Noise margin and least swing of bipolar current-mode logic

A current-mode gate steers a fixed current I into one of two load resistors R. Its logic levels survive a long chain of gates if the load drop IR exceeds a threshold set by the thermal voltage, and the excess over that threshold determines the noise margin. Both follow from the transfer curve of an emitter-coupled pair.

1. Premises and conventions

The circuit is a pair of matched npn transistors Q1 and Q2 with joined emitters. An ideal source draws the total current I from the emitter node. Each collector is connected to the supply VCC through a resistor R. The following premises hold throughout.

(a) Both transistors are in forward active operation, with collector current Is exp(VBE/Vt). Here Is is the same for both transistors, VBE is the base-emitter voltage and Vt = kT/e is the thermal voltage, with e the elementary charge.

(b) Base currents and parasitic series resistances are set to zero. The two collector currents therefore add up to I, and a following gate draws no current from the loads.

(c) Between each collector and the next base lies a constant downward level shift Vs, equal on both wires, with Vs ≥ IR. Without noise, a base then lies at VCC − Vs or lower, while a collector lies at VCC − IR or higher. The base-collector voltage is thus at most IR − Vs ≤ 0, which is consistent with premise (a). Noise is assumed to leave the transistors in forward active operation too.

(d) Signals and noise are slow enough for each gate to follow its static transfer curve. All gates are identical and at the same temperature.

The "load drop" is IR, the drop across one resistor when it carries the whole current. The differential input is x = VB1 − VB2, the difference of the two base voltages. The differential output is VC2 − VC1, the difference of the collector voltages taken in the order that makes the gate non-inverting. Exchanging the two output wires gives an inverter and changes the sign of the output alone.

2. The transfer curve

The emitters share one voltage VE, so the collector currents are

I1 = Is exp((VB1 − VE)/Vt),
I2 = Is exp((VB2 − VE)/Vt).

Their ratio is I1/I2 = exp(x/Vt). Both Is and VE have dropped out. Together with I1 + I2 = I this gives

I1 = I / (1 + exp(−x/Vt)),
I2 = I / (1 + exp(x/Vt)).

The difference of the currents is

I1 − I2 = I (exp(x/Vt) − 1)/(exp(x/Vt) + 1) = I tanh(x/2Vt).

The last step multiplies numerator and denominator by exp(−x/2Vt). The collector voltages are VC1 = VCC − I1 R and VC2 = VCC − I2 R, so

VC2 − VC1 = R (I1 − I2) = IR tanh(x/2Vt).

The level shifts cancel in this difference. The next gate therefore receives f(x), where

f(x) = S tanh(x/2Vt), with S = IR.   (1)

The output lies between −S and +S. The symbol S is kept separate from IR because the same function, with another S, describes the gate with a single input wire in section 7.

3. Gain and the unity-gain points

Since the derivative of tanh z is 1/cosh² z, the slope of the transfer curve is

f′(x) = A / cosh²(x/2Vt), with A = S/(2Vt).   (2)

A is the gain at x = 0, which is the largest gain of the gate. For x > 0 the slope falls steadily from A towards zero. Two cases follow.

If A > 1, the slope equals 1 at one positive input X. There cosh²(X/2Vt) = A, so

X = 2Vt arccosh(√A).   (3)

The output at this point follows from tanh² z = 1 − 1/cosh² z:

Y = f(X) = S √(1 − 1/A).   (4)

The positive root is taken because X is positive. Since f is odd, the other unity-gain point has input −X and output −Y.

If A ≤ 1, the slope is below 1 at every x ≠ 0, and there is no pair of separate unity-gain points.

4. The noise margin

The unity-gain convention takes Y as the lowest valid high output and X as the lowest valid high input. The high noise margin is their difference:

N = Y − X = S √(1 − 1/A) − 2Vt arccosh(√A), for A > 1.   (5)

The lowest valid low signal needs no separate calculation. The low margin is the highest valid low input minus the highest valid low output, which is (−X) − (−Y) = N. The two margins are equal.

A shorter form shows the sign of N. Put w = X/Vt. Then A = cosh²(w/2), and

S = 2Vt A = 2Vt cosh²(w/2) = Vt (1 + cosh w),   (6)

Y = 2Vt cosh²(w/2) tanh(w/2) = 2Vt sinh(w/2) cosh(w/2) = Vt sinh w.

Hence

N = Vt (sinh w − w).   (7)

At w = 0 this is zero, and its derivative with respect to w is Vt (cosh w − 1), which is positive for w > 0. The margin is therefore positive for every A > 1, and it goes to zero as A → 1.

5. What the margin guarantees in a chain

The definition of N used the slope of one gate. The following argument shows that N is also the noise each gate in a chain can withstand.

Let xₙ be the differential input of gate n. Let a noise voltage vₙ, in series with the differential signal, act against a high signal at every connection:

xₙ₊₁ = f(xₙ) − vₙ.   (8)

Consider the function g(x) = f(x) − x for x ≥ 0. Its slope is f′(x) − 1. For A > 1 this is positive below X and negative above X, so g has its maximum at X. That maximum is

g(X) = Y − X = N.

Noise up to N is tolerated. Suppose that xₙ ≥ X and vₙ ≤ N. Since f increases with x,

xₙ₊₁ = f(xₙ) − vₙ ≥ f(X) − N = Y − (Y − X) = X.

The next input is again at least X. By induction, a high signal that starts at X or above stays there through any number of gates, even if every connection adds the full adverse noise N.

Constant noise above N destroys the signal. Let vₙ = v > N. As long as xₙ ≥ 0,

xₙ₊₁ − xₙ = g(xₙ) − v ≤ N − v < 0.

Each gate lowers the signal by at least the fixed amount v − N, so the signal becomes negative after a finite number of gates. Once xₙ < 0, f(xₙ) is negative as well, and subtracting v keeps the next input negative. The high signal has been turned into a low one for good.

Since f is odd, reversing all signs gives the same two statements for a low signal. For a chain of inverters, reverse the sign of the signal and of the noise at every second gate. This restores equation (8), so the same limit applies.

6. The least swing

For A ≤ 1 the slope of f is below 1 at every x > 0. Integrating from 0 to x gives

0 < f(x) < x for x > 0.

Without noise, a positive signal therefore becomes smaller at each gate while it remains positive. A decreasing sequence with a lower bound has a limit, and since f is continuous, this limit must satisfy f(x) = x. The one solution with x ≥ 0 is x = 0. High and low signals both fade to zero, and the chain cannot hold two logic values.

For A > 1, g is positive at X and tends to −∞ at large x, because f is bounded by S. It decreases steadily between these limits, so it crosses zero once above X. This crossing is a high level that the chain reproduces without noise. The condition for restoring logic is thus A > 1, or

S > 2Vt.   (9)

For the differential gate this reads IR > 2Vt. The difference between the output limits +IR and −IR must exceed 4Vt.

Near the threshold the margin opens slowly. With u = w/2, equation (6) gives A − 1 = cosh² u − 1 = sinh² u, and equation (7) gives N = Vt (sinh 2u − 2u). For small u the leading term of sinh 2u − 2u is (2u)³/6 = 4u³/3, while sinh u → u. Therefore

N / [Vt (A − 1)^(3/2)] → 4/3 as A → 1 from above.   (10)

The power 3/2 means that the margin starts from zero with zero slope.

The slope at any larger swing follows from N = S tanh(X/2Vt) − X. When S changes, X changes as well, and

dN/dS = tanh(X/2Vt) + (f′(X) − 1) dX/dS.

The bracket is zero because X is a unity-gain point. Hence

dN/dS = tanh(X/2Vt) = √(1 − 1/A).   (11)

This lies between 0 and 1 and increases with S. One added millivolt of S buys less than one millivolt of margin, but the return improves as the swing grows.

A required margin N can also be turned into a required swing. First solve

sinh w − w = N/Vt   (12)

for w > 0, then insert w into S = Vt (1 + cosh w). The left side of (12) increases from zero without bound, so each positive N gives one w. Since N increases with S, the resulting S is the least that provides the required margin.

7. One input wire and a reference

An ECL gate can also receive its signal on one wire, with the second base held at a reference voltage. Let the reference lie at the middle of the shifted collector swing:

Vref = VCC − Vs − IR/2.

Now x is the input voltage minus Vref. The current in Q2 is I2 = (I/2)(1 − tanh(x/2Vt)), which follows from I1 + I2 = I and I1 − I2 = I tanh(x/2Vt). The next input, measured from Vref, is

VCC − I2 R − Vs − Vref = IR/2 − (IR/2)(1 − tanh(x/2Vt)) = (IR/2) tanh(x/2Vt).

This is equation (1) with S = IR/2. All results of sections 3 to 6 carry over with that value. The central gain is A = IR/(4Vt), and the least load drop is 4Vt instead of 2Vt. The noise is now the voltage error of the signal wire relative to the reference.

The differential gate has more than twice the margin of the single-wire gate at the same load drop, provided that IR > 4Vt. To see this, write N(S) for the margin as a function of S. By equation (11),

N(IR) − N(IR/2) = ∫ √(1 − 2Vt/S) dS from IR/2 to IR,
N(IR/2) = ∫ √(1 − 2Vt/S) dS from 2Vt to IR/2.

The first interval is longer by 2Vt, and the integrand is larger on it. The first integral therefore exceeds the second, which gives N(IR) > 2 N(IR/2).

8. Illustration: silicon ECL with a fixed load drop

Take a silicon emitter-coupled gate that obeys the premises above, with a load drop of 400 mV at 300 K. The saturation current Is has cancelled, so the temperature and the load drop are all that the calculation needs.

The thermal voltage is Vt = kT/e = 25.9 mV.

Differential signals, S = IR:

Central gain: A = IR/(2Vt) = 7.74
Unity-gain input: X = 2Vt arccosh(√A) = 87.0 mV
Unity-gain output: Y = IR √(1 − 1/A) = 373 mV
Noise margin: N = Y − X = 286 mV
Least load drop for restoring logic: 2Vt = 51.7 mV

One signal wire with a central reference, S = IR/2:

Central gain: A = IR/(4Vt) = 3.87
Unity-gain input: X = 67.1 mV
Unity-gain output: Y = 172 mV
Noise margin: N = Y − X = 105 mV
Least load drop for restoring logic: 4Vt = 103 mV

Now require a noise margin of 100 mV. Equation (12) gives w = 2.56, and equation (6) gives S = 194 mV. The differential gate needs this value as its load drop. The single-wire gate needs twice as much, 388 mV, which is still below the chosen load drop. Both forms of the gate therefore meet the requirement at 300 K.

The plot below shows the noise margin N of both forms of the gate against the load drop IR, at a fixed temperature of 300 K; N is drawn as zero up to the least load drop, where the chain cannot hold two logic values. Each margin opens with zero slope and then steepens. The curves cross the required margin of 100 mV at load drops of 194 mV for the differential gate and 388 mV for the single-wire gate.

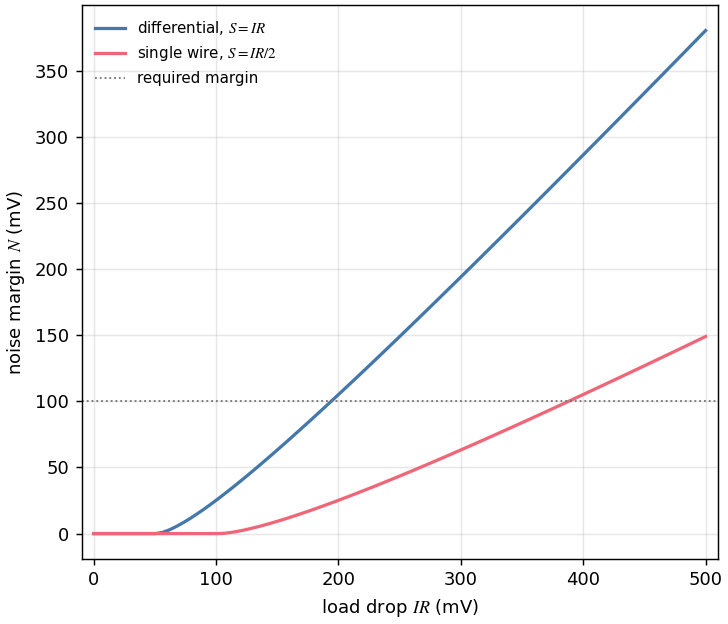

